Dear colleague,

Your 200 mm crystal cools through 1100 °C by 1 K every 60 s. If voids nucleate there in a narrow burst, their density $N$ and final radius $R_f$ depend on the cooling rate $q$ and the vacancy concentration $C$ as

$$N\propto q^{3/2}C^{-1/2},\qquad R_f\propto C^{1/2}q^{-1/2}.$$

Below are two derivations. The first follows individual voids and gives the prefactors. The second rescales the whole population problem and gives the exponents without solving it.

## Conventions and common premises

- $C$ is the number of free vacancies per unit volume just before the burst, and $c(t)$ is the number still free at time $t$.
- $q=-dT/dt$ is positive and constant.
- The burst starts at the temperature $T_n$ and ends at $T_n-\Delta T$, so it lasts $\tau=\Delta T/q$. Both $T_n$ and $\Delta T$ are the same for all crystals compared.
- At the end of the burst the voids hold a fixed small fraction $f$ of the vacancies.
- $D$ is the vacancy diffusivity and $\Omega$ the volume that one vacancy adds to a void.
- Voids grow by diffusion-limited capture. The vacancy concentration at a void surface is set to zero, and the size of a new void is neglected.
- Voids neither merge nor dissolve, and there are no other vacancy sinks.

## First route: follow each void, then add them up

**Growth of one void.** Around a spherical void of radius $R$, the quasi-steady concentration obeys Laplace's equation, vanishes at $r=R$ and tends to $C$ far away. Hence

$$c(r)=C\left(1-\frac{R}{r}\right).$$

The number of vacancies captured per unit time is

$$4\pi R^2D\left.\frac{dc}{dr}\right|_{r=R}=4\pi DRC.$$

Each adds a volume $\Omega$, so $4\pi R^2\,dR/dt=4\pi D\Omega RC$, or

$$R\frac{dR}{dt}=D\Omega C .$$

With negligible initial size, a void of age $x$ has

$$R^2=2D\Omega Cx .$$

During the burst I hold $C$ at its initial value in this law.

**Vacancies taken during the burst.** Let voids appear at a constant rate. At the end of the burst their ages are then spread evenly from $0$ to $\tau$, with $N\,dx/\tau$ voids per unit volume in the age interval $dx$. The number of vacancies they hold per unit volume is

$$\frac{N}{\tau}\int_0^\tau\frac{4\pi}{3\Omega}(2D\Omega Cx)^{3/2}\,dx
=\frac{8\pi N}{15\,\Omega}(2D\Omega C\tau)^{3/2}.$$

**The density.** Set this equal to $fC$, insert $\tau=\Delta T/q$ and solve for $N$:

$$N=\frac{15f}{8\pi}\left(\frac{q}{2D\Delta T}\right)^{3/2}(\Omega C)^{-1/2}.$$

Faster cooling shortens the time for growth. Each void then takes fewer vacancies, and more voids are needed to reach the same fraction $f$. A higher $C$ raises the stock of vacancies in proportion to $C$, but it raises the content of each void in proportion to $C^{3/2}$. The quotient leaves $C^{-1/2}$.

**The final radius.** After the burst no new voids form, and the existing ones collect the remaining vacancies. Define $R_f$ through the mean final void volume, $4\pi R_f^3/3$. Conservation of vacancies gives

$$\frac{4\pi}{3}NR_f^3=\Omega C .$$

Substituting $N$ yields

$$R_f=\left(\frac{2}{5f}\right)^{1/3}\left(\frac{2D\Omega C\,\Delta T}{q}\right)^{1/2}.$$

These are the stated scalings.

**The effect of holding $C$ constant.** In the burst, $c$ lies between $(1-f)C$ and $C$. The true void volumes therefore lie between $(1-f)^{3/2}$ and $1$ times those used above. For a prescribed $f$, the true density lies between $N$ and $N(1-f)^{-3/2}$. The second route shows that this correction leaves the exponents unchanged.

**Numbers for a model crystal.** Let the burst start at 1100 °C, and take these assumed parameters:

- $C$ = 10¹⁴ cm$^{-3}$
- $D$ = 4 × 10⁻⁵ cm$^2$/s
- $\Omega$ = 2 × 10⁻²³ cm$^3$
- $\Delta T$ = 2 K
- $f$ = 0.05

The burst lasts 120 s. The oldest voids reach a radius of 43.8 nm by its end. The formulas then give the first row below, and the other rows follow from the same formulas with $q$ or $C$ changed.

| Model crystal | $N$ (cm$^{-3}$) | $R_f$ (nm) |
|---|---:|---:|
| reference | 7.09 × 10⁵ | 87.6 |
| $q$ doubled, same $C$ | 2.01 × 10⁶ | 62.0 |
| $C$ doubled, same $q$ | 5.02 × 10⁵ | 124 |

For this $f$, the correction from vacancy depletion raises $N$ by at most 8.00 percent. The ratio $R^2/(Dx)=2\Omega C$ is 4.00 × 10⁻⁹. The diffusion time across a void is thus less than one millionth of the void's age, which supports the quasi-steady field near it. The diffusion length $\sqrt{D\tau}$ is 0.693 mm, less than a hundredth of the crystal radius. The model describes material farther from the surface than the distance over which vacancies escape.

Setting the vacancies held by the voids at the end of the burst equal to $fC$ gave the density $N$, which is plotted here against the temperature drop in 60 s for three values of $C$, with $D$, $\Omega$, $\Delta T$ and $f$ as listed above. On logarithmic axes the lines are parallel, with the slope 3/2 of the factor $q^{3/2}$. Each tenfold increase in $C$ lowers $N$ by a factor of 3.16 at the same cooling rate.

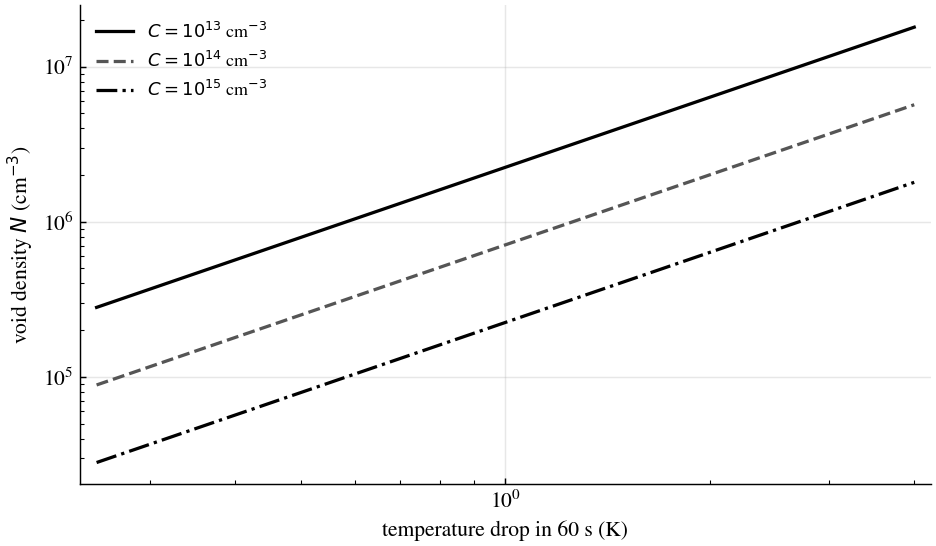

## Second route: rescale the population problem

This route starts afresh. It uses neither the spherical field nor the constant nucleation rate, and it keeps the depletion of vacancies during the burst.

**Capture without solving for the field.** Let all voids have one fixed shape, with linear size $R$ and volume $\beta R^3$. The quasi-steady field outside a void obeys Laplace's equation, vanishes on the surface and tends to $c$ far away. Measure positions in units of $R$ and concentration in units of $c$. The remaining boundary-value problem contains the shape alone. The gradient scales as $c/R$ and the surface area as $R^2$, so the capture rate is $\kappa DRc$, where the number $\kappa$ depends on shape alone. Therefore

$$\frac{d(\beta R^3)}{dt}=\kappa\Omega DRc,
\qquad R\frac{dR}{dt}=k\,\Omega Dc,
\qquad k=\frac{\kappa}{3\beta}.$$

**Variables without units.** Use the temperature drop as the clock and write

$$s=\frac{T_n-T}{\Delta T}=\frac{qt}{\Delta T},\qquad c=Cu(s),\qquad D=D_n\delta(s),\qquad R=\ell\rho,$$

$$\ell=\left(\frac{\Omega CD_n\Delta T}{q}\right)^{1/2}.$$

Here $D_n$ is the diffusivity at $T_n$. Since $D$ depends on temperature alone, $\delta(s)$ is the same positive function for every crystal. Let $N\varphi(s)\,ds$ voids per unit volume form in the interval $ds$, where $\varphi\ge0$ vanishes outside $0<s<1$ and has unit integral. The burst profile $\varphi$ is also the same for every crystal.

The growth law for a void born at $s'$ becomes

$$\rho\frac{d\rho}{ds}=k\,\delta(s)u(s),\qquad \rho=0\ \text{at}\ s=s'.$$

The conservation of vacancies becomes

$$u(s)=1-\beta\nu\int_0^s\varphi(s')\,\rho(s,s')^3\,ds',
\qquad \nu=\frac{N\ell^3}{\Omega C}.$$

Neither $q$ nor $C$ appears separately. They enter through $\nu$ alone.

**The fraction $f$ fixes $\nu$.** Let $V=1-u$ be the consumed fraction, and define

$$\Theta(s,s')=\int_{s'}^s\delta(x)u(x)\,dx,\qquad b=\beta(2k)^{3/2}.$$

The growth law gives $\rho^2=2k\Theta$, and thus

$$V(s)=b\nu\int_0^s\varphi(s')\,\Theta(s,s')^{3/2}\,ds'.$$

The end of the burst requires $V(1)=f$. A solution exists: $V(1)$ starts from zero at $\nu=0$ and varies continuously. If it stayed below $f$ for all $\nu$, then $u>1-f$ would hold throughout the burst. The integral would keep a positive lower bound, and the factor $\nu$ would drive $V(1)$ above $f$, a contradiction.

The solution is also unique for $f<1/4$. To see this, let $W=\nu\,\partial V/\partial\nu$ at a solution. Differentiation gives

$$W(s)=V(s)-\frac{3b\nu}{2}\int_0^s\varphi(s')\,\Theta(s,s')^{1/2}
\left[\int_{s'}^s\delta(x)W(x)\,dx\right]ds'.$$

Let $m$ be the largest $|W|$ on $0\le s\le1$. Since $u\ge1-f$, the magnitude of the bracket is at most $m\Theta/(1-f)$. The second term is then at most $\varepsilon m$ in magnitude, where

$$\varepsilon=\frac{3f}{2(1-f)} .$$

It follows that $m\le f+\varepsilon m$, so $m\le f/(1-\varepsilon)$, and

$$W(1)\ge f-\varepsilon m\ge f\,\frac{1-2\varepsilon}{1-\varepsilon}.$$

For $f<1/4$ we have $\varepsilon<1/2$, and $W(1)$ is positive. Every crossing of the level $f$ is therefore upward as $\nu$ grows. A continuous curve cannot cross a level upward twice without a downward crossing between, so there is one crossing.

**The exponents.** The number $\nu$ is now fixed by $f$, $\varphi$, $\delta$ and the void shape. Its definition gives

$$N=\nu\,\frac{\Omega C}{\ell^3}
=\nu\left(\frac{q}{D_n\Delta T}\right)^{3/2}(\Omega C)^{-1/2}.$$

For $s>1$ the same two equations apply without new births. With the same $\nu$, they produce the same later history $\rho(s,s')$ in every crystal. The final size, defined by the mean void volume, is $R_f=\rho_f\ell$ with one common number $\rho_f$. Hence

$$R_f=\rho_f\left(\frac{\Omega CD_n\Delta T}{q}\right)^{1/2}.$$

Both scalings follow again. If falling diffusivity stops growth before all vacancies are captured, the uncaptured fraction is the same in every crystal, and the exponents stand.

**A trial with depletion.** Take spherical voids all born at $s=0$, constant $D$ and $f=1/5$. I solved the growth law numerically for $N$, with $c$ falling as the voids fill. Tripling $q$ and doubling $C$ multiplies $N$ by 3.6742. The scaling law gives $3^{3/2}2^{-1/2}$ = 3.6742.

## A combination for your measurements

If a change of cooling rate also changes $C$, a plot of $N$ against $q$ mixes two effects. Multiplying the two results removes $C$:

$$NR_f\propto q .$$

Under the premises above, $NR_f$ plotted against $q$ is a straight line through the origin, even when $C$ differs between crystals. The quantity $NR_f^3$ is proportional to $C$ and independent of $q$ at fixed $C$, so it separates the vacancy concentration from the cooling rate.

## What each route assumes

Both routes use the common premises listed at the start, including quasi-steady, diffusion-limited capture from a shared mean concentration. They differ as follows.

| | First route | Second route |
|---|---|---|
| Void shape | sphere | any fixed shape, the same for all crystals |
| Nucleation in the burst | constant rate | any profile $\varphi(s)$, the same for all crystals |
| Diffusivity in the burst | constant | any common function of temperature |
| Depletion in the burst | neglected in the growth law | retained, with $f<1/4$ |
| Growth after the burst | all vacancies are collected | same $q$ continues; collection may be incomplete |
| What it yields | exponents and prefactors | exponents, with common numbers $\nu$ and $\rho_f$ |

The fixed $T_n$, $\Delta T$ and $f$ are essential to both. If a change in $C$ or $q$ shifts the burst, $D_n\Delta T$ can change as well. The formulas then carry the additional factors $(D_n\Delta T)^{-3/2}$ in $N$ and $(D_n\Delta T)^{1/2}$ in $R_f$, while a change in $f$ or in the burst profile changes the prefactors.